# Appendix: Stress fluctuations in the microcanonical and canonical ensembles, and the elastic constants they give

The instantaneous stress of a crystal fluctuates differently at fixed energy and at fixed temperature. This appendix derives both fluctuation formulas, the difference of their covariances, and the resulting difference between adiabatic and isothermal elastic constants. The result is then written out for cubic and hexagonal crystals.

## 1. Premises and conventions

**Strain.** A periodic cell of reference volume $V_0$ holds $N$ classical particles. A homogeneous deformation $F$ maps reference positions $X$ to $x=FX$, with $F^{T}F=1+2\eta$, where $\eta$ is the Lagrangian strain. Strain components carry one Voigt index:
$$e_1=\eta_{11},\quad e_2=\eta_{22},\quad e_3=\eta_{33},\quad e_4=2\eta_{23},\quad e_5=2\eta_{13},\quad e_6=2\eta_{12}.$$
Indices $a,b$ run from 1 to 6, and a subscript on $H$, $U$ or $\Phi$ denotes $\partial/\partial e_a$. All derivatives are finally taken at $e=0$.

**Hamiltonian.** Momenta transform as $p=F^{-T}P$. The map $(x,p)\to(X,P)$ has unit Jacobian and the range of $X$ is the undeformed cell, so the phase-space measure $d\Gamma$ does not depend on strain. The potential energy $U$ is a function of interparticle distances, which depend on $F$ through $X\cdot(1+2\eta)X$. Hence
$$H(\Gamma;e)=\sum_{n}\frac{P_n\cdot(1+2\eta)^{-1}P_n}{2m_n}+U(X;e).$$

**Stress.** The instantaneous stress is $\tau_a=H_a/V_0$, positive in tension. For a pair potential $u(r)$, differentiation at $e=0$ gives in tensor notation
$$\tau_{ij}=\frac1{V_0}\Big[-\sum_n\frac{P_{n,i}P_{n,j}}{m_n}+\sum_{\rm pairs}\frac{u'(r)}{r}X_iX_j\Big],$$
where $X$ in the second sum is the pair separation. The derivation below uses $H_a$ alone and holds for many-body potentials too.

**Ensembles.** Microcanonical averages $\langle\cdot\rangle_E$ run over the whole energy shell at fixed strain. Canonical averages $\langle\cdot\rangle_T$ have weight $e^{-H/k_BT}$ at fixed strain. The covariance is ${\rm cov}(A,B)=\langle AB\rangle-\langle A\rangle\langle B\rangle$.

**Size.** The system is a single homogeneous phase away from phase transitions. The averages of $H_a$ and $H_{ab}$, the covariances of $H_a$ with $H_b$, and the heat capacity $C$ at fixed strain are each $N$ times a smooth function of $E/N$ to leading order, and $C>0$. Each derivative with respect to $E$ then lowers the order by one power of $N$. The central moments of the canonical energy needed below, the second and third, are of order $N$, and higher ones enter at no higher order than the terms dropped.

## 2. Canonical ensemble: isothermal constants

The free energy is $F=-k_BT\ln Z$, with $Z\propto\int e^{-H/k_BT}d\Gamma$. One strain derivative gives
$$\frac{\partial F}{\partial e_a}=\frac{\int H_a e^{-H/k_BT}d\Gamma}{\int e^{-H/k_BT}d\Gamma}=\langle H_a\rangle_T .$$
The mean stress is therefore $t_a=\langle\tau_a\rangle_T$. A second derivative acts on $H_a$, on the exponential and on the denominator:
$$\frac{\partial^2F}{\partial e_a\partial e_b}=\langle H_{ab}\rangle_T-\frac{\langle H_aH_b\rangle_T-\langle H_a\rangle_T\langle H_b\rangle_T}{k_BT}.$$
With $C^T_{ab}=V_0^{-1}\,\partial^2F/\partial e_a\partial e_b$ this becomes
$$\boxed{C^T_{ab}=\frac{\langle H_{ab}\rangle_T}{V_0}-\frac{V_0}{k_BT}\,{\rm cov}_T(\tau_a,\tau_b)}\tag{1}$$

The kinetic part of $\langle H_{ab}\rangle_T$ follows from $(1+2\eta)^{-1}=1-2\eta+4\eta^2-\dots$ and $\langle P_iP_j\rangle=mk_BT\delta_{ij}$ at $e=0$. The mean second-order kinetic energy is $2Nk_BT\,{\rm tr}\,\eta^2$, where
$${\rm tr}\,\eta^2=e_1^2+e_2^2+e_3^2+\tfrac12(e_4^2+e_5^2+e_6^2).$$
Thus
$$\langle H_{ab}\rangle_T=\langle U_{ab}\rangle_T+Nk_BT\,\kappa_{ab},\qquad \kappa={\rm diag}(4,4,4,2,2,2).$$

## 3. Microcanonical ensemble: adiabatic constants

Let $\Omega(E,e)=\int\Theta(E-H)\,d\Gamma$ be the phase volume below energy $E$, and $D=\partial\Omega/\partial E=\int\delta(E-H)\,d\Gamma$. The entropy is $S=k_B\ln\Omega$ up to a constant independent of $E$ and $e$, so
$$\frac1T=\frac{\partial S}{\partial E}=\frac{k_BD}{\Omega}.\tag{2}$$

**First derivative.** At fixed energy, $\partial\Omega/\partial e_a=-\int H_a\,\delta(E-H)\,d\Gamma=-D\langle H_a\rangle_E$. Fixed entropy means $d\Omega=0$, hence
$$\Big(\frac{\partial E}{\partial e_a}\Big)_S=\langle H_a\rangle_E.\tag{3}$$

**Second derivative.** For a phase function $A$, $D\langle A\rangle_E=\int A\,\delta(E-H)\,d\Gamma$. Since $\partial\delta(E-H)/\partial e_b=-H_b\,\partial\delta(E-H)/\partial E$,
$$\frac{\partial}{\partial e_b}\big(D\langle A\rangle_E\big)=D\Big\langle\frac{\partial A}{\partial e_b}\Big\rangle_E-\frac{\partial}{\partial E}\big(D\langle AH_b\rangle_E\big).\tag{4}$$
Setting $A=1$ gives $\partial D/\partial e_b=-\partial(D\langle H_b\rangle_E)/\partial E$. Setting $A=H_a$ and dividing by $D$ gives, at fixed $E$,
$$\frac{\partial\langle H_a\rangle_E}{\partial e_b}=\langle H_{ab}\rangle_E-\frac1D\frac{\partial(D\langle H_aH_b\rangle_E)}{\partial E}+\frac{\langle H_a\rangle_E}{D}\frac{\partial(D\langle H_b\rangle_E)}{\partial E}.$$
Along the adiabat the energy changes as well. By (3) this adds $\langle H_b\rangle_E\,\partial\langle H_a\rangle_E/\partial E$. The product rule combines the added term with the last one above:
$$\frac{\langle H_a\rangle_E}{D}\frac{\partial(D\langle H_b\rangle_E)}{\partial E}+\langle H_b\rangle_E\frac{\partial\langle H_a\rangle_E}{\partial E}=\frac1D\frac{\partial}{\partial E}\big(D\langle H_a\rangle_E\langle H_b\rangle_E\big).$$
With $C^S_{ab}=V_0^{-1}(\partial^2E/\partial e_a\partial e_b)_S$ the result is
$$V_0C^S_{ab}=\langle H_{ab}\rangle_E-\frac1D\frac{\partial}{\partial E}\big[D\,{\rm cov}_E(H_a,H_b)\big].\tag{5}$$
No size assumption has entered (5).

**Large system.** From (2), $D=\Omega/k_BT$, so
$$\frac1D\frac{\partial D}{\partial E}=\frac1{k_BT}-\frac1T\frac{\partial T}{\partial E}=\frac1{k_BT}\Big(1-\frac{k_B}{C}\Big).$$
The covariance is of order $N$, while $k_B/C$ is of order $1/N$ and $\partial\,{\rm cov}_E/\partial E$ is of order one. Keeping the terms of order $N$,
$$\boxed{C^S_{ab}=\frac{\langle H_{ab}\rangle_E}{V_0}-\frac{V_0}{k_BT}\,{\rm cov}_E(\tau_a,\tau_b)}\tag{6}$$
Equations (1) and (6) have the same form. The ensemble in which the covariance is taken decides which elastic constant results.

## 4. Difference of the covariances

The canonical ensemble is a mixture of energy shells. Write $\bar A(E)=\langle A\rangle_E$. Then $\langle A\rangle_T=\langle\bar A\rangle_T$, and
$$\langle AB\rangle_T=\big\langle{\rm cov}_E(A,B)+\bar A(E)\bar B(E)\big\rangle_T .$$
Subtracting $\langle\bar A\rangle_T\langle\bar B\rangle_T$ gives the law of total covariance,
$${\rm cov}_T(A,B)=\big\langle{\rm cov}_E(A,B)\big\rangle_T+{\rm cov}_T(\bar A,\bar B).\tag{7}$$

Take $A=H_a$ and $B=H_b$, and match the ensembles by $E=\langle H\rangle_T$. Three steps evaluate (7) to order $N$:

1. The first term equals ${\rm cov}_E$ at the matched energy. The correction is half its second energy derivative, of order $1/N$, times the energy variance, of order $N$, and is thus of order one.
2. In the second term $\bar A$ and $\bar B$ are expanded to first order about the matched energy. Their slopes are of order one and their curvatures of order $1/N$, so
$${\rm cov}_T(\bar A,\bar B)=\frac{d\bar A}{dE}\frac{d\bar B}{dE}\,{\rm var}_T(H)+O(1).$$
3. Differentiating $\langle H\rangle_T$ with respect to $T$ gives ${\rm var}_T(H)=k_BT^2C$. At fixed strain $dE=C\,dT$, so $d\bar A/dE=C^{-1}\,\partial\langle A\rangle/\partial T$.

Define the thermal stress coefficient and the heat capacity per reference volume,
$$l_a=\Big(\frac{\partial t_a}{\partial T}\Big)_e,\qquad c=\frac{C}{V_0}.$$
Since $\partial\langle H_a\rangle/\partial T=V_0l_a$, the Lebowitz–Percus–Verlet relation for stress follows:
$$\boxed{\frac{V_0}{k_BT}\big[{\rm cov}_T(\tau_a,\tau_b)-{\rm cov}_E(\tau_a,\tau_b)\big]=\frac{T\,l_al_b}{c}}\tag{8}$$

The averages $\langle H_{ab}\rangle_T$ and $\langle H_{ab}\rangle_E$ differ by order one, by the argument of step 1. Subtracting (1) from (6) and using (8) therefore gives
$$\boxed{C^S_{ab}-C^T_{ab}=\frac{T\,l_al_b}{c}}\tag{9}$$

## 5. Two checks

**Thermodynamics.** Let $f(T,e)=F/V_0$ and $s=-\partial f/\partial T$. The Maxwell relation is $\partial s/\partial e_b=-l_b$. An adiabatic strain obeys
$$0=ds=-\sum_bl_b\,de_b+\frac cT\,dT\quad\Rightarrow\quad\Big(\frac{\partial T}{\partial e_b}\Big)_S=\frac{T\,l_b}{c}.\tag{10}$$
Inserting this $dT$ into $dt_a=\sum_bC^T_{ab}\,de_b+l_a\,dT$ reproduces (9) without reference to fluctuations.

**A solvable model.** Let $n$ unit-mass oscillators share the angular frequency $\nu(e)=\nu_0\exp(-\sum_a\gamma_ae_a)$ with constant $\gamma_a$, on top of a static energy $\Phi(e)$. With $Q$ the total harmonic potential energy,
$$H_a=\Phi_a-2\gamma_aQ,\qquad H_{ab}=\Phi_{ab}+4\gamma_a\gamma_bQ.$$

*Fixed energy.* Let $w=E-\Phi$. The $2n$ quadratic terms are spread uniformly over a sphere, so $y=Q/w$ has a density proportional to $[y(1-y)]^{n/2-1}$, with mean $1/2$ and variance $1/[4(n+1)]$. Hence
$${\rm cov}_E(H_a,H_b)=\frac{\gamma_a\gamma_bw^2}{n+1}.$$
The phase volume is proportional to $(w/\nu)^n$, so $D\propto w^{n-1}$ and $k_BT=w/n$. Equation (5) gives
$$V_0C^S_{ab}=\Phi_{ab}+2\gamma_a\gamma_bw-\gamma_a\gamma_bw=\Phi_{ab}+\gamma_a\gamma_bw.$$
Directly, constant $\Omega$ requires $w\propto\nu$, and the second strain derivative of $E=\Phi+w$ is the same expression.

*Fixed temperature.* Here $\langle Q\rangle_T=nk_BT/2$ and ${\rm var}_T(Q)=n(k_BT)^2/2$. Equation (1) gives
$$V_0C^T_{ab}=\Phi_{ab}+2\gamma_a\gamma_bnk_BT-2\gamma_a\gamma_bnk_BT=\Phi_{ab}.$$
The difference is $\gamma_a\gamma_bnk_BT$. Equation (9) gives the same value, because $V_0l_a=-\gamma_ank_B$ and $V_0c=nk_B$.

## 6. Crystal symmetry

The tensor $l$ is symmetric, of second rank, and invariant under the point group. To express it through thermal expansion, let the reference state be stress-free at $T$. Along the stress-free path $0=dt_a=l_a\,dT+\sum_bC^T_{ab}\,de_b$, hence
$$l_a=-\sum_bC^T_{ab}\alpha_b,\qquad \alpha_b=\Big(\frac{de_b}{dT}\Big)_{t=0}.\tag{11}$$

**Cubic.** Symmetry makes $l$ isotropic: $l_1=l_2=l_3$ and $l_4=l_5=l_6=0$. With linear expansion coefficient $\alpha$, $\alpha_V=3\alpha$ and $B_T=(C^T_{11}+2C^T_{12})/3$, equation (11) gives $l_1=-B_T\alpha_V$. Defining $\gamma=\alpha_VB_T/c$,
$$C^S_{11}-C^T_{11}=C^S_{12}-C^T_{12}=\gamma\,\alpha_V\,T\,B_T,\qquad C^S_{44}=C^T_{44}.$$

**Hexagonal.** With axis 3 along the sixfold or screw axis, $l$ has two independent components:
$$l_1=l_2=-\big[(C^T_{11}+C^T_{12})\alpha_1+C^T_{13}\alpha_3\big],\qquad l_3=-\big[2C^T_{13}\alpha_1+C^T_{33}\alpha_3\big],\tag{12}$$
and $l_4=l_5=l_6=0$. Equation (9) becomes
$$\Delta C_{11}=\Delta C_{12}=\frac{T\,l_1^2}{c},\qquad\Delta C_{13}=\frac{T\,l_1l_3}{c},\qquad\Delta C_{33}=\frac{T\,l_3^2}{c},\tag{13}$$
where $\Delta C=C^S-C^T$. The shear constants $C_{44}$ and $C_{66}=(C_{11}-C_{12})/2$ are unchanged. The increments satisfy $\Delta C_{11}\Delta C_{33}=(\Delta C_{13})^2$. While $\Delta C_{11}$ and $\Delta C_{33}$ cannot be negative, $\Delta C_{13}$ is negative if $l_1$ and $l_3$ have opposite signs.

## 7. Numerical illustration: a model hexagonal wiring metal

Consider a stress-free model hexagonal close-packed wiring metal at 300 K. All its material parameters are assumed:

- isothermal constants $C^T_{11}=$ 200 GPa, $C^T_{12}=$ 60 GPa, $C^T_{13}=$ 60 GPa and $C^T_{33}=$ 150 GPa;
- expansion coefficients $\alpha_1=$ 10⁻⁵ K$^{-1}$ and $\alpha_3=$ 4 × 10⁻⁵ K$^{-1}$;
- heat capacity at fixed strain $c=$ 3 × 10⁶ J m$^{-3}$ K$^{-1}$.

Equation (12) gives $l_1=$ −5.00 MPa/K and $l_3=$ −7.20 MPa/K. Both are negative: heating at fixed strain puts the model crystal under compression, more strongly along the axis than across it. Equation (13) then yields the following values.

| Constant | Isothermal (GPa) | Increment (GPa) | Adiabatic (GPa) | Increment/isothermal (%) |
|---|---|---|---|---|
| $C_{11}$ | 200 | 2.50 | 202.5 | 1.25 |
| $C_{12}$ | 60 | 2.50 | 62.50 | 4.17 |
| $C_{13}$ | 60 | 3.60 | 63.60 | 6.00 |
| $C_{33}$ | 150 | 5.18 | 155.2 | 3.46 |

The largest absolute increment is that of $C_{33}$, and the largest relative one is that of $C_{13}$.

The increments $\Delta C$ from (13) are plotted against $\alpha_1$, with $\alpha_3$ held at 4 × 10⁻⁵ K$^{-1}$ and the temperature, the isothermal constants and $c$ as above. At $\alpha_1=$ −9.23 × 10⁻⁶ K$^{-1}$ the coefficient $l_1$ changes sign: $\Delta C_{11}$ touches zero there and rises again on either side, whereas $\Delta C_{13}$ passes through zero and is negative at lower $\alpha_1$. $\Delta C_{33}$ stays positive over the whole range shown.

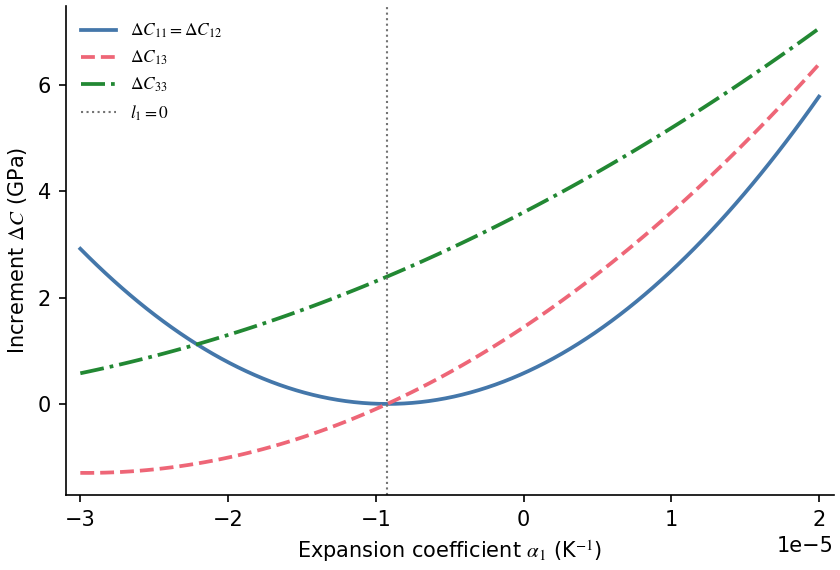

The same increments appear in the fluctuations. For an assumed cell volume $V_0=$ 100 nm$^3$, equation (8) makes the canonical variance of $\tau_3$ exceed the microcanonical one by $k_BT\,\Delta C_{33}/V_0$, the square of 14.7 MPa. This equals $|l_3|$ times the temperature spread $\sqrt{k_BT^2/(cV_0)}=$ 2.04 K. Inserting the microcanonical covariance into (1) would thus return $C^S_{33}=$ 155.2 GPa in place of the model's isothermal 150 GPa.